# Quick-dump rinsing: the dilution law and the best division of water

## The statement

**What is counted.** A tank and its load of wafers retain a liquid volume $v>0$ after each dump. The rinse starts from this drained state, with a dissolved contaminant at concentration $c_0$ in the volume $v$. Cycle $i$ adds a volume $W_i\ge 0$ of clean water, mixes completely, and dumps until $v$ is left. Thus $W_i$ is the water added, and the liquid present before the dump is $v+W_i$. The $N$ fills share a fixed total $W=\sum_i W_i>0$. We measure water in units of the retained volume: $x_i=W_i/v$ and $x=W/v$.

**Fraction of what.** The residual fraction $f$ is the amount of contaminant after the last dump divided by the initial amount. Both amounts sit in the same volume $v$, so $f$ is also the ratio of final to initial concentration.

**Three claims, each needing a proof.** Any division of the water leaves

$$f=\prod_{i=1}^{N}\frac{v}{v+W_i}=\prod_{i=1}^{N}\frac{1}{1+x_i}. \tag{1}$$

For fixed $N$ and $W$, the unique minimum lies at equal fills, $W_i=W/N$, and has the value

$$f_N=\left(1+\frac{W}{Nv}\right)^{-N}. \tag{2}$$

These minima decrease with the number of fills:

$$f_1>f_2>f_3>\dots,\qquad \lim_{N\to\infty}f_N=e^{-W/v}. \tag{3}$$

## First derivation: solute balance and a logarithmic inequality

**Filling and dumping do different jobs.** Filling lowers the concentration and conserves the amount of solute. Dumping lowers the amount and conserves the concentration. If $c_i$ is the concentration after mixing in cycle $i$, conservation during the fill reads

$$c_{i-1}\,v=c_i\,(v+W_i).$$

The dump passes $c_i$ on to the next cycle. Multiplying the ratios $c_i/c_{i-1}$ cancels every intermediate concentration and gives (1).

**One inequality does the remaining work.** For $y>0$,

$$\ln y\le y-1, \tag{4}$$

with strict inequality unless $y=1$. Indeed, the difference $y-1-\ln y$ vanishes at $y=1$, and its derivative $1-1/y$ is negative below that point and positive above it.

**Why equal fills win.** Compare each dilution factor with the one for equal fills by defining

$$y_i=\frac{1+x_i}{1+x/N}.$$

The numerators add up to $N+x$, so $\sum_i y_i=N$. Equations (1) and (4) then give

$$\ln\frac{f_N}{f}=\sum_{i=1}^{N}\ln y_i\le\sum_{i=1}^{N}(y_i-1)=0.$$

Hence $f\ge f_N$, and equality requires every $y_i=1$, that is, equal fills. This proves (2). The comparison covers all divisions, including those with empty fills, so the minimum is global.

**What an uneven division costs.** Move a volume $\delta\le W/N$ from one of the equal fills to another. Two of the $y_i$ become $1\pm\delta/(v+W/N)$ and the others stay at 1. Therefore

$$\frac{f}{f_N}=\left[1-\left(\frac{\delta}{v+W/N}\right)^2\right]^{-1}. \tag{5}$$

The penalty has no term linear in $\delta$.

**Why more fills help.** Write $S=-\ln f_N=N\ln(1+u)$ with $u=x/N$, and let $N$ vary continuously at fixed $x$. Then

$$\frac{dS}{dN}=\ln(1+u)-\frac{u}{1+u}.$$

Apply (4) once with $y=1/(1+u)$ and once with $y=1+u$. For $u>0$ the two results are

$$\frac{u}{1+u}<\ln(1+u)<u. \tag{6}$$

The left inequality makes $dS/dN$ positive, so $f_N$ decreases strictly.

**The limit comes with a bound.** Multiplying (6) by $N$ gives $Nx/(N+x)<S<x$. Subtracting each member from $x$ yields

$$0<\ln\frac{f_N}{e^{-x}}<\frac{x^2}{N+x}. \tag{7}$$

The upper bound tends to zero as $N$ grows, which completes (3). The lower bound shows that every finite number of fills leaves more than $e^{-x}$.

## Second derivation: one molecule and a recursion

**Replace concentration by chance.** Label one contaminant molecule, and let $A_i$ be the event that it is still in the tank after dump $i$; the event $A_0$ is certain. Suppose that, if it has survived so far, mixing makes its position uniformly distributed over the volume $v+W_i$. The dump retains a part $v$ of that volume, so

$$P(A_i\mid A_{i-1})=\frac{v}{v+W_i}.$$

**Why the probabilities multiply.** A discharged molecule does not return, so each event $A_i$ is contained in $A_{i-1}$. The definition of conditional probability gives $P(A_i)=P(A_i\mid A_{i-1})P(A_{i-1})$, and repeated use yields

$$P(A_N)=\prod_{i=1}^{N}\frac{v}{v+W_i}.$$

Now start with $M$ molecules. The number $K$ remaining is a sum of $M$ variables, each equal to 1 if its molecule survives and 0 otherwise. Expectation values add, so $\langle K\rangle/M=P(A_N)$. This is (1), with $f$ the mean surviving fraction.

**Decide one fill at a time.** Let $G_N(x)$ be the largest value of $1/f$ attainable with $N$ fills and scaled water total $x$. A single fill gives $G_1(x)=1+x$. With $N+1$ fills, spend $s$ on the first. Its factor $1+s$ is positive and multiplies whatever follows, so the remaining $x-s$ must itself be divided in the best way:

$$G_{N+1}(x)=\max_{0\le s\le x}\,(1+s)\,G_N(x-s).$$

**The induction step.** Suppose that $G_N(z)=(1+z/N)^N$ for every $z\ge0$, with equal fills as the unique best division. This holds for $N=1$. The function to be maximised is then

$$g(s)=(1+s)\left(1+\frac{x-s}{N}\right)^{N},$$

and its derivative is

$$g'(s)=\left(1+\frac{x-s}{N}\right)^{N-1}\frac{x-(N+1)s}{N}.$$

The first factor is positive throughout $0\le s\le x$. The second changes from positive to negative at $s=x/(N+1)$, which is therefore the unique maximum. Each of the other $N$ fills receives $(x-s)/N=x/(N+1)$, the same as the first. Consequently

$$G_{N+1}(x)=\left(1+\frac{x}{N+1}\right)^{N+1}.$$

The induction is complete, and $f_N=1/G_N$ is (2).

**The ordering needs no further calculation.** An empty first fill gives $g(0)=G_N(x)$. Since $g$ rises from $s=0$ to its maximum, $G_{N+1}(x)>G_N(x)$ for $x>0$. This is the ordering in (3).

**The limit without logarithms.** The binomial theorem gives

$$G_N(x)=1+\sum_{k=1}^{N}\frac{x^k}{k!}\prod_{j=0}^{k-1}\left(1-\frac{j}{N}\right).$$

Each product lies between 0 and 1, so $G_N\le e^x$. An increasing sequence with an upper bound has a limit. To bound that limit from below, keep the terms up to a fixed $k=m$ and let $N$ grow. Each retained product tends to 1, so

$$\sum_{k=0}^{m}\frac{x^k}{k!}\le\lim_{N\to\infty}G_N\le e^x.$$

Letting $m$ grow closes the gap and proves the limit in (3).

## Five dumps against ten half-fills

**What halving a fill gains.** Let $a=W/(5v)$. One full fill dilutes by $1+a$. Two half-fills, each followed by a dump, use the same water and dilute by $(1+a/2)^2=1+a+a^2/4$. The extra term $a^2/4$ is the whole gain. Making this replacement five times gives

$$\frac{f_5}{f_{10}}=\left[1+\frac{a^2}{4(1+a)}\right]^5. \tag{8}$$

**A model tank.** Take an assumed retained volume of 0.5 L and a water total of 50 L, so that $x$ is 100. Both schedules are taken to mix completely.

| Schedule | Water per fill (L) | Dilution factor per cycle | Residual fraction |
|---|---|---|---|
| Five full fills | 10 | 21 | 2.45 × 10⁻⁷ |
| Ten half-fills | 5 | 11 | 3.86 × 10⁻¹¹ |

Each pair of half-fills outperforms one full fill by a factor of 5.76. By (8), the ten half-fills leave less contaminant by a factor of 6350.

**Evenness and number compared.** Moving 5 L from one of the five full fills to another raises the residue by a factor of 1.29, according to (5). In this model that imbalance matters much less than doubling the number of cycles.

**The limit is a floor.** Here $e^{-x}$ is 3.72 × 10⁻⁴⁴, many orders of magnitude below both table entries. Ten fills reach $-\ln f_{10}$ = 24.0, against the limiting value 100. Equation (7) shows that $N\gg x^2$ is sufficient for the ratio $f_N/e^{-x}$ to be close to 1.

The residual fraction falls by many orders of magnitude as the same water is split into more fills, then levels off at the floor $e^{-x}$, far below the two schedules of the table. The figure shows $f_N$ from (2) and its upper bound $e^{-Nx/(N+x)}$ from (7) on logarithmic axes, with $x$ held at 100 and $N$ treated as continuous. At $N=x^2$ the residue exceeds the floor by a factor of only 1.64.

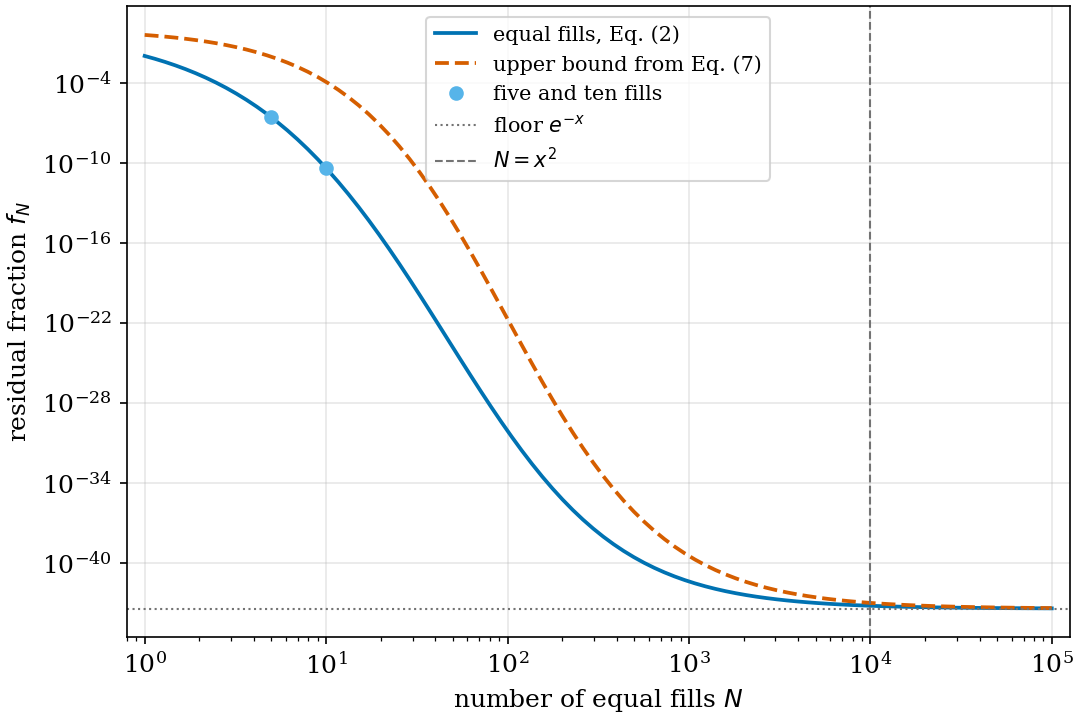

## What each route assumes

**Shared premises.** The retained volume is the same at the start and after every dump, whatever the size of the fill. Liquid volumes add. The incoming water carries no contaminant. The contaminant stays dissolved, is neither produced nor destroyed, does not exchange with surfaces, and leaves by the drain alone.

**Both routes need each fill to reach all the retained liquid.** If immersing the load takes at least $W_{\min}$ of added water, with $W_{\min}\le W$, then $N\le W/W_{\min}$. Equal fills satisfy the immersion condition for every such $N$. By (2) and (3), the best schedule is then $N=\lfloor W/W_{\min}\rfloor$ equal fills. With an assumed $W_{\min}$ of 4 L, the model tank admits the ten half-fills, and its best schedule has 12 fills and a residual fraction of 2.29 × 10⁻¹².

**The first route assumes a uniform concentration.** It treats the solute as a continuous quantity and gives the retained liquid the same concentration as the mixed tank. Its optimisation compares all fills at once, using the fact that the factors $1+x_i$ have a fixed sum. Its result is a definite concentration ratio.

**The second route assumes a uniform probability.** Each surviving molecule is equally likely to be anywhere in the mixed liquid, whatever its earlier history. The recursion uses the fact that the survival probability in a cycle depends on that cycle's fill and not on the other fills. Its result is a mean, and adding expectation values required no independence between different molecules.

**A spread requires one more premise.** If the molecules also survive independently, $K$ is binomially distributed, with mean $Mf$ and variance $Mf(1-f)$. Its relative standard deviation is

$$\frac{\sigma_K}{\langle K\rangle}=\sqrt{\frac{1-f}{Mf}}.$$

For an assumed initial count of 1.0 × 10¹² molecules, the ten half-fills leave 38.6 on average, with a relative standard deviation of 16 %. When $Mf\gg1$, the relative spread is small and the random fraction $K/M$ concentrates at the definite value given by the first route.